# Cutoff-density bound on the ion current of a microwave source

## The claim

**Student:** My P⁺ source runs at 14.5 GHz. I want more beam, so I turn up the microwave power. What stops me?

**Lecturer:** A ceiling on density would, if your plasma has one. Suppose the electron density stays at or below the cutoff density $n_c$ everywhere, and grant me the other premises listed under "What each route assumes". Then the ion current density $J$ leaving the plasma obeys

$$J\le J_{\max}=\mathrm{e}^{-1/2}\,e\,n_c\,u_B,\qquad n_c=\frac{4\pi^2\varepsilon_0 m_e f^2}{e^2},\qquad u_B=\sqrt{\frac{T_e}{M}} .$$

Here $e>0$ is the elementary charge and upright $\mathrm{e}$ is the base of natural logarithms, so $\mathrm{e}^{-1/2}=$ 0.607. The ion mass is $M$, the electron mass is $m_e$, and $T_e$ is the electron temperature in energy units. SI units hold throughout. $J$ is taken at the sheath edge, the last quasi-neutral plane before the extraction sheath.

**Student:** So $J$ goes as $f^2$.

**Lecturer:** The ceiling $J_{\max}$ goes as $f^2$ at fixed $T_e$ and $M$. The actual $J$ may lie anywhere below it.

**Student:** And which wave do you mean? My source has a magnetic field.

**Lecturer:** Either there is no static field, or the wave is the ordinary one: its electric field is parallel to the static field $\mathbf B_0$ and it travels across $\mathbf B_0$. I'll derive the bound twice. The first route uses forces and Poisson's equation. The second uses energies and an inequality, with no sheath equation.

## Route 1: forces, then the sheath

### The cutoff

**Lecturer:** Take cold electrons of uniform density $n$ and immobile ions. The wave is weak and transverse, with $E_x\propto \mathrm{e}^{i(kz-\omega t)}$ and $\omega=2\pi f$. The linearised equation of motion is

$$-i\omega m_e v_x=-eE_x .$$

**Student:** You dropped the magnetic force.

**Lecturer:** The wave's own magnetic force is a product of two small amplitudes, so it is of second order. For the ordinary wave $\mathbf B_0$ lies along $x$, and a velocity along $x$ feels no force from it. The current density is therefore

$$j_x=-nev_x=\frac{i n e^2}{m_e\omega}E_x .$$

Maxwell's equations for a transverse wave give

$$-k^2E_x=-i\omega\mu_0 j_x-\frac{\omega^2}{c^2}E_x .$$

Insert $j_x$ and use $\mu_0\varepsilon_0=1/c^2$:

$$c^2k^2=\omega^2-\omega_p^2,\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m_e}.$$

For $\omega_p>\omega$ the wavenumber is imaginary and the wave decays. The border $\omega_p=\omega$ lies at $n_c=\varepsilon_0m_e\omega^2/e^2$, which is the stated density.

**Student:** Then the plasma can't get denser than $n_c$, because no power gets in.

**Lecturer:** That doesn't follow. The field decays over the length $c/\sqrt{\omega_p^2-\omega^2}$, which is finite. At $n=2n_c$ and 14.5 GHz it is 3.29 mm, so some field enters a dense layer. That is why "the density stays at or below $n_c$" is a premise of the bound.

### The speed at the sheath edge

**Student:** Fine. You have a density. Why not multiply it by the thermal speed of the ions?

**Lecturer:** In this model the ions are cold, and the electric field of the plasma accelerates them. Let them start at rest in a wide reservoir of density $n_0$ and flow without collisions or further ionisation down a tube of cross-section $S(s)$. Here $s$ is the distance along the tube, and $S$ never increases with $s$. If there is a static magnetic field, the tube follows it.

With potential $\phi$ and one ion speed $v$ at each $s$, the ions obey

$$Mv\frac{dv}{ds}=-e\frac{d\phi}{ds}.$$

Isothermal electrons of negligible inertia balance pressure against the electric force:

$$en\frac{d\phi}{ds}=T_e\frac{dn}{ds}.$$

Quasi-neutrality gives both species the density $n$. Eliminate $\phi$:

$$\frac{dn}{n}=-\frac{v\,dv}{u_B^2}. \tag{1}$$

The current through the tube is constant, so $nvS$ is constant, and

$$\frac{dS}{S}=-\frac{dn}{n}-\frac{dv}{v}=\left(\frac{v^2}{u_B^2}-1\right)\frac{dv}{v}. \tag{2}$$

**Student:** What does that buy you?

**Lecturer:** An upper limit on the speed. The flow starts with $v<u_B$. To accelerate beyond $u_B$ it would need $dS>0$, which the tube excludes. Hence $v\le u_B$ in the quasi-neutral flow.

**Student:** Then the edge speed could be half of $u_B$.

**Lecturer:** The sheath forbids that. Let the sheath be thin enough to count as planar, and let $\chi\ge0$ be the potential drop measured from its edge. The edge density is $n_s$ and the edge speed is $v_s$. Energy conservation and continuity give the ion density, and the Boltzmann relation gives the electron density:

$$n_i=n_s\left(1+\frac{2e\chi}{Mv_s^2}\right)^{-1/2},\qquad n_e=n_s\,\mathrm{e}^{-e\chi/T_e}.$$

Poisson's equation is $\chi''=e(n_i-n_e)/\varepsilon_0$. For small $\chi$ it becomes

$$\chi''=\frac{n_se^2}{\varepsilon_0T_e}\left(1-\frac{u_B^2}{v_s^2}\right)\chi .$$

If $v_s<u_B$, the coefficient is negative and $\chi$ oscillates. It then can't fall smoothly to zero towards the plasma. So a monotonic sheath needs $v_s\ge u_B$, which is the Bohm criterion.

**Student:** At equality your coefficient vanishes. Maybe equality is forbidden too.

**Lecturer:** Go to the next order. With $a=e\chi/T_e$ and $v_s=u_B$,

$$\frac{n_i-n_e}{n_s}=\left(1-a+\tfrac32a^2\right)-\left(1-a+\tfrac12a^2\right)+O(a^3)=a^2+O(a^3).$$

The space charge is positive for small $a>0$, so the potential drop can grow monotonically away from the edge. Equality is allowed.

The tube demands $v_s\le u_B$ and the sheath demands $v_s\ge u_B$. Therefore $v_s=u_B$. Integrate (1) from rest to this speed:

$$\ln\frac{n_s}{n_0}=-\int_0^{u_B}\frac{v\,dv}{u_B^2}=-\frac12 .$$

The current density at the edge is

$$J=en_su_B=\mathrm{e}^{-1/2}\,e\,n_0\,u_B .$$

By the premise $n_0\le n_c$, so $J\le J_{\max}$. That completes the first route.

## Route 2: energies and an inequality

**Student:** I don't trust the tube. My ions are born all over the chamber, and some hit gas atoms on the way.

**Lecturer:** Then let's drop the tube, the single ion speed and the Bohm criterion. I'll also get the cutoff again without solving for a driven current.

### The cutoff from a mode energy

**Lecturer:** Describe the transverse field by a vector potential along $x$,

$$A_x(z,t)=a(t)\cos kz,\qquad E_x=-\dot a\cos kz,\qquad B_y=-ka\sin kz .$$

Nothing in the problem depends on $x$, so the canonical momentum $m_ev_x-eA_x$ of an electron is conserved. A static field along $x$ doesn't change this, because its vector potential can be chosen with no $x$ component. For electrons at rest before the field is switched on, the conserved value is zero:

$$v_x=\frac{eA_x}{m_e}.$$

Add the electric, magnetic and electron kinetic energy densities, keep second order in $a$, and average over one wavelength. Each squared sine or cosine averages to $1/2$:

$$U=\frac{\varepsilon_0}{4}\left[\dot a^2+\left(c^2k^2+\frac{ne^2}{\varepsilon_0m_e}\right)a^2\right].$$

**Student:** That looks like a mass on a spring.

**Lecturer:** It is the energy of a harmonic oscillator. Since $U$ is conserved, $a(t)$ oscillates with

$$\omega^2=c^2k^2+\frac{ne^2}{\varepsilon_0m_e}.$$

The electrons stiffen the spring. A travelling wave has real $k$, so $c^2k^2\ge0$ and $\omega^2\ge ne^2/(\varepsilon_0m_e)$. Solve for $n$:

$$n\le\frac{\varepsilon_0m_e\omega^2}{e^2}=\frac{4\pi^2\varepsilon_0m_ef^2}{e^2}=n_c .$$

### The flux from an energy budget

**Lecturer:** Let $\phi_0$ be the highest potential in the plasma that feeds the sheath edge, and $n_0$ the electron density there. At the edge the potential is lower by $\eta T_e/e$, with $\eta\ge0$. The Boltzmann relation and quasi-neutrality give the ion density

$$n=n_0\,\mathrm{e}^{-\eta}.$$

Every ion is born at rest, somewhere at or below $\phi_0$. The potential is steady, and collisions never raise an ion's energy. So the kinetic energy of each ion at the edge obeys

$$\tfrac12Mv^2\le\eta T_e,\qquad\text{or}\qquad v\le u_B\sqrt{2\eta}.$$

**Student:** But they have a whole spread of speeds and directions.

**Lecturer:** Each speed obeys the same limit, so the mean velocity $\langle v_s\rangle$ towards the extraction side obeys it as well:

$$J=en\langle v_s\rangle\le en_0u_B\sqrt{2\eta}\,\mathrm{e}^{-\eta}. \tag{3}$$

**Student:** You don't know $\eta$.

**Lecturer:** I don't need it. The inequality $\mathrm{e}^{x}\ge1+x$ holds for every real $x$. Put $x=2\eta-1$ to get $\mathrm{e}^{2\eta-1}\ge2\eta$. Take the square root and multiply by $\mathrm{e}^{-\eta}$:

$$\sqrt{2\eta}\,\mathrm{e}^{-\eta}\le\mathrm{e}^{-1/2}.$$

Equality holds at $\eta=1/2$. With (3) and $n_0\le n_c$,

$$J\le\mathrm{e}^{-1/2}\,e\,n_0\,u_B\le\mathrm{e}^{-1/2}\,e\,n_c\,u_B=J_{\max}.$$

**Student:** So a large voltage drop inside the plasma doesn't help?

**Lecturer:** It raises the speed limit as $\sqrt{\eta}$ and lowers the density as $\mathrm{e}^{-\eta}$. Beyond $\eta=1/2$ the product falls.

**Student:** Does every geometry reach the ceiling?

**Lecturer:** No. Take a symmetric planar plasma without collisions, with ions born at rest throughout and the highest potential at the midplane. Newborn ions bring no momentum, so the ion and electron force balances add up to

$$Mn\langle v_s^2\rangle+nT_e=n_0T_e .$$

Let $b=\langle v_s\rangle/u_B$. Since $\langle v_s\rangle^2\le\langle v_s^2\rangle$, we have $n\le n_0/(1+b^2)$, and therefore

$$J\le en_0u_B\frac{b}{1+b^2}\le\tfrac12en_0u_B .$$

The last step is $(1-b)^2\ge0$. This planar ceiling is lower than the general one. The converging flow of Route 1 does reach $\mathrm{e}^{-1/2}$, so that factor can't be reduced without a further premise.

The upper limit on $J/(en_0u_B)$ is plotted against $b$ for both cases. In the general case the energy budget requires $\eta\ge b^2/2$, so the limit is $b\,\mathrm{e}^{-b^2/2}$; in the planar case it is $b/(1+b^2)$. Both curves peak at $b=1$, the general one at 0.607 and the planar one at 1/2.

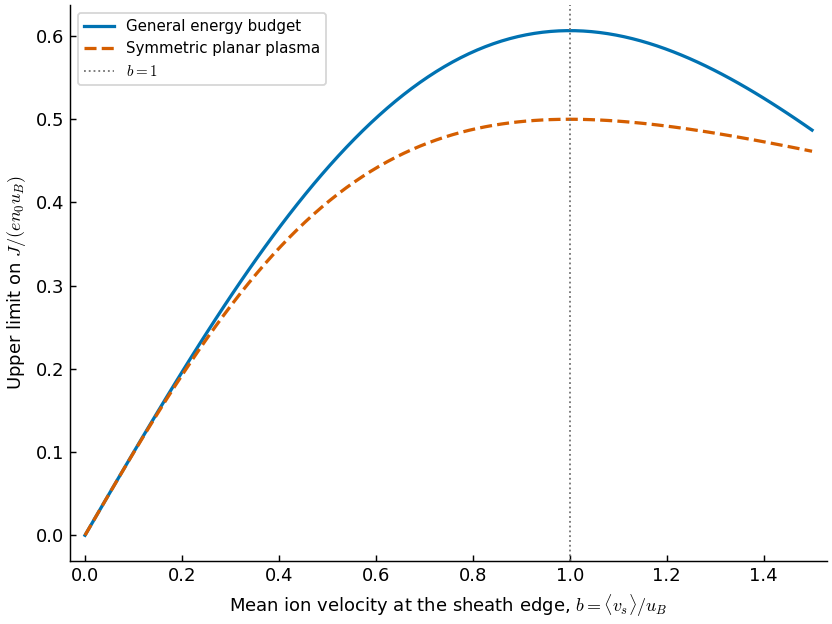

## What each route assumes

**Student:** Now list what I have to grant you.

**Lecturer:** Both routes share these premises:

- The electron density is at most $n_c$ wherever the plasma feeds the sheath edge.
- The wave is weak and the electrons are cold in the wave calculation. The plasma is unmagnetised, or the wave is ordinary.
- The electrons that shape the static potential obey the Boltzmann relation with one temperature $T_e$.
- There is one ion species, singly charged and positive, and its ions start at rest.
- The plasma is quasi-neutral up to the sheath edge.

They differ in the rest:

| | Route 1 | Route 2 |
|---|---|---|
| Cutoff | driven electron current in Maxwell's equations | conserved canonical momentum and mode energy |
| Birth of ions | in the reservoir | anywhere in the feeding plasma |
| Ion speeds at one place | a single speed | any distribution |
| Collisions | none | allowed if they never raise an ion's energy |
| Flow geometry | tube that never widens | unrestricted |
| Sheath | thin, planar, with monotonic potential | no sheath equation |
| Outcome | $J=\mathrm{e}^{-1/2}en_0u_B$, then $n_0\le n_c$ | inequality at both steps |

**Student:** My magnet is set for electron cyclotron resonance. Am I still covered?

**Lecturer:** That depends on the wave. Take one that travels along $\mathbf B_0$ and whose field rotates in the same sense as the electrons. Let $\omega_c=eB_0/m_e$. In the complex notation $v_+=v_x+iv_y$, with $\mathbf B_0$ along $+z$, the equation of motion is

$$\dot v_+=-\frac{e}{m_e}E_++i\omega_cv_+ .$$

For $E_+\propto\mathrm{e}^{i\omega t}$ this gives $v_+=ieE_+/[m_e(\omega-\omega_c)]$. Maxwell's equations then yield

$$c^2k^2=\omega^2-\frac{\omega\,\omega_p^2}{\omega-\omega_c}.$$

Where $\omega_c>\omega$, the right side is positive at every density. This wave has no cutoff there, and $n_c$ sets no limit on its propagation. At 14.5 GHz the condition is $B_0>$ 0.518 T. If such a wave sustains a density above $n_c$, the first shared premise fails and the bound is no longer guaranteed.

## Numbers for P⁺

**Student:** Suppose the premises hold. What is my ceiling?

**Lecturer:** Take a model plasma of P⁺ alone, with ion mass 30.974 amu and an assumed electron temperature of 5 eV. The Bohm speed is $u_B=$ 3.95 km/s. For comparison I add the same plasma at 2.45 GHz.

| $f$ (GHz) | $n_c$ (cm⁻³) | $J_{\max}$ (mA/cm²) |
|---|---|---|
| 2.45 | 7.45 × 10¹⁰ | 2.86 |
| 14.5 | 2.61 × 10¹² | 100 |

The two ceilings differ by the factor $(f_2/f_1)^2=$ 35.0, where $f_2$ is the higher frequency.

**Student:** I need 20 mA/cm² at the sheath edge. Can I use a lower frequency?

**Lecturer:** Set $J_{\max}$ equal to your target $J$ and solve for the frequency:

$$f_{\min}=\frac{1}{2\pi}\sqrt{\frac{\mathrm{e}^{1/2}\,e\,J}{\varepsilon_0m_eu_B}} .$$

In this model $f_{\min}=$ 6.48 GHz. Below it, no plasma that meets the premises can deliver your target. Above it, the bound permits the target, but the plasma must still reach the necessary density.

**Student:** And if the electrons are hotter?

**Lecturer:** At fixed frequency $J_{\max}\propto\sqrt{T_e}$, so doubling $T_e$ multiplies the ceiling by $\sqrt2$. Doubling $f$ at fixed $T_e$ multiplies it by 4.